A ring polymer represents one quantum particle by $P$ copies, called beads, joined in a ring by springs. Here every bead also sits in the same harmonic well of angular frequency $\Omega$. The computer advances the ring in time steps $h$: half a kick from the well, free motion under the springs alone, then another half kick. The free motion can be computed exactly, or by the Cayley formula, which slows the fast ring modes.

For this linear model, without a thermostat, the eigenvalues $\lambda$ of one full step show whether the motion stays bounded. Panel (a) shows the logarithm of the largest $|\lambda|$: above zero, the amplitude grows exponentially. Panel (b) collects the first unstable steps in scaled units, with $\omega_{\max}$ the frequency of the fastest free ring mode.

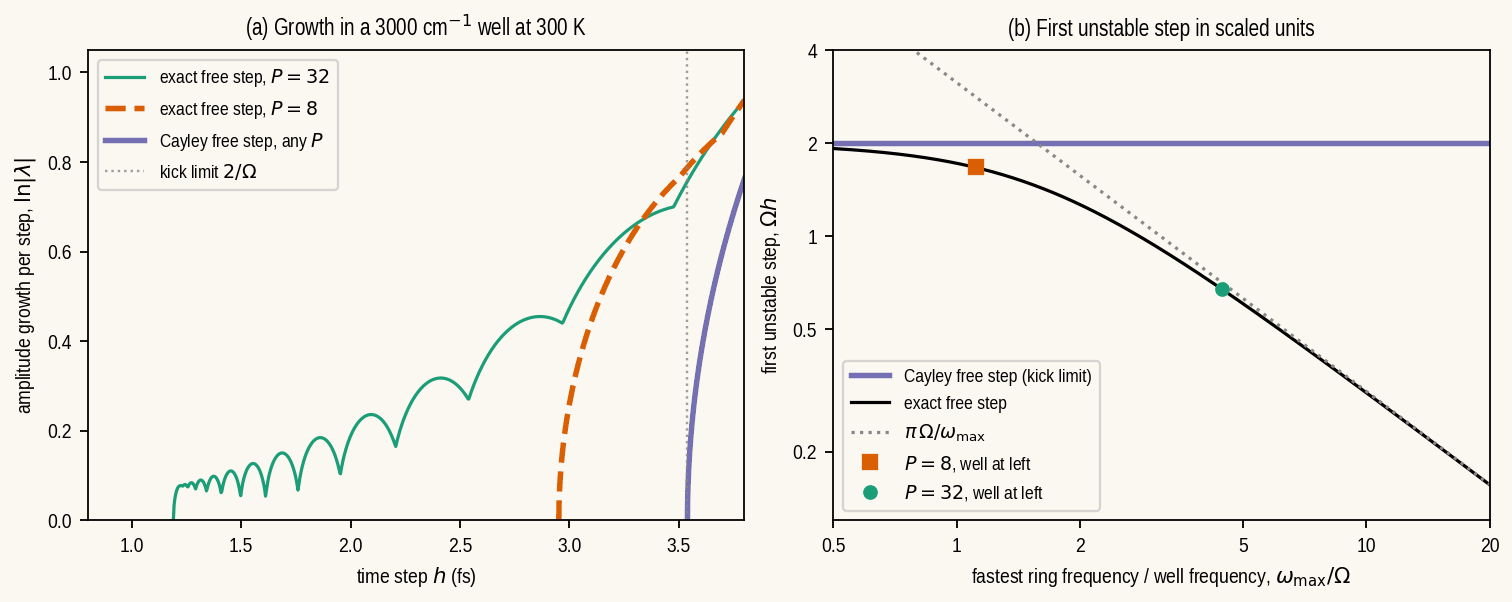

## Exercise

For even $P$, $\omega_{\max}$ is proportional to $P$ and to the temperature, and does not depend on the well.

1. Find $\Omega$ from panel (a). Use it to show that the teal curve's onset in (a) and the teal circle in (b) are the same result.
2. The well is now softened from 3000 to 1500 cm$^{-1}$, still at 300 K. Predict the first unstable step for the Cayley free step, for the exact free step with $P=8$, and for the exact free step with $P=32$. By what factor does each one change?
3. Explain the three factors from the slopes of the lines in panel (b).
4. Which bead number puts the softened well exactly on the teal circle? Predict its first unstable step using an onset from panel (a).

## Solution

**1. Connecting the panels.** The vertical dotted line in (a) stands at $2/\Omega\approx3.54$ fs, so

$$\Omega\approx\frac{2}{3.54\ \text{fs}}=0.565\ \text{fs}^{-1}.$$

The teal curve leaves zero at about 1.19 fs. Multiplying gives $\Omega h\approx0.565\times1.19=0.67$, the height of the teal circle. The orange onset and the orange square can be matched in the same way.

**2. The softened well.** Halving the wavenumber halves the frequency, to $\Omega'\approx0.2825$ fs$^{-1}$. The ring frequencies stay as they were, so $\omega_{\max}/\Omega$ doubles. Each marker therefore moves right by a factor of two, and its new height is read from the line for its method.

*Cayley.* The line is level at 2, so $h=2/0.2825\approx7.1$ fs. The first unstable step has **doubled**.

*Exact, $P=8$.* The square moves from about 1.1 to 2.2 on the horizontal axis. There the black curve has a height of about 1.2, which gives

$$h\approx\frac{1.2}{0.2825\ \text{fs}^{-1}}\approx4.2\ \text{fs}.$$

Divided by the orange onset in panel (a), this is a factor of about **1.4**.

*Exact, $P=32$.* The circle moves from about 4.45 to 8.9. The black curve now runs almost on the dotted line, so the formula for that line is more precise than the eye:

$$\Omega' h\approx\frac{\pi}{8.9}=0.353,\qquad h\approx\frac{0.353}{0.2825\ \text{fs}^{-1}}\approx1.25\ \text{fs}.$$

The factor is $1.25/1.19\approx$ **1.05**. The true gain is slightly smaller, because the black curve lies just below the dotted line.

The same change of well thus doubles one limit and leaves another almost where it was.

**3. What the slopes say.** Write the height of a line in (b) as $f(r)$, with $r=\omega_{\max}/\Omega$. The first unstable step is then

$$h=\frac{f(r)}{\Omega}.$$

Where the line is level, $f$ is constant and $h\propto1/\Omega$: half the well frequency allows twice the step. This holds for the Cayley line over the whole panel.

Where the black curve follows the dotted line, $f=\pi/r$, and the well frequency cancels:

$$h\approx\frac{\pi}{\Omega}\,\frac{\Omega}{\omega_{\max}}=\frac{\pi}{\omega_{\max}}.$$

This is half a period of the fastest ring mode. After half a period the mode arrives at the next kick with its displacement reversed. The force of a harmonic well reverses too, so successive kicks keep pushing in step with the motion. The ring sets the timing of this resonance, and a softer well only weakens the kicks. With $P=32$ the system is already close to this regime. With $P=8$ it is on the bend between the two laws, and its factor lies between 1 and 2.

**4. Back to the teal circle.** The horizontal coordinate is proportional to $P/\Omega$ at fixed temperature. Since $\Omega$ has been halved, $P$ must be halved as well, from 32 to **16**. The scaled onset $\Omega h$ is then unchanged, so the step in femtoseconds doubles:

$$h\approx2\times1.19\ \text{fs}\approx2.4\ \text{fs}.$$

No new stability calculation is needed: two systems with the same $\omega_{\max}/\Omega$ share the same scaled onset.

These steps belong to the harmonic model. They are not safe settings for a real bond stretch, whose curvature is larger on the inner wall and changes during the motion, so that energy can grow at much shorter steps, even with the Cayley formula.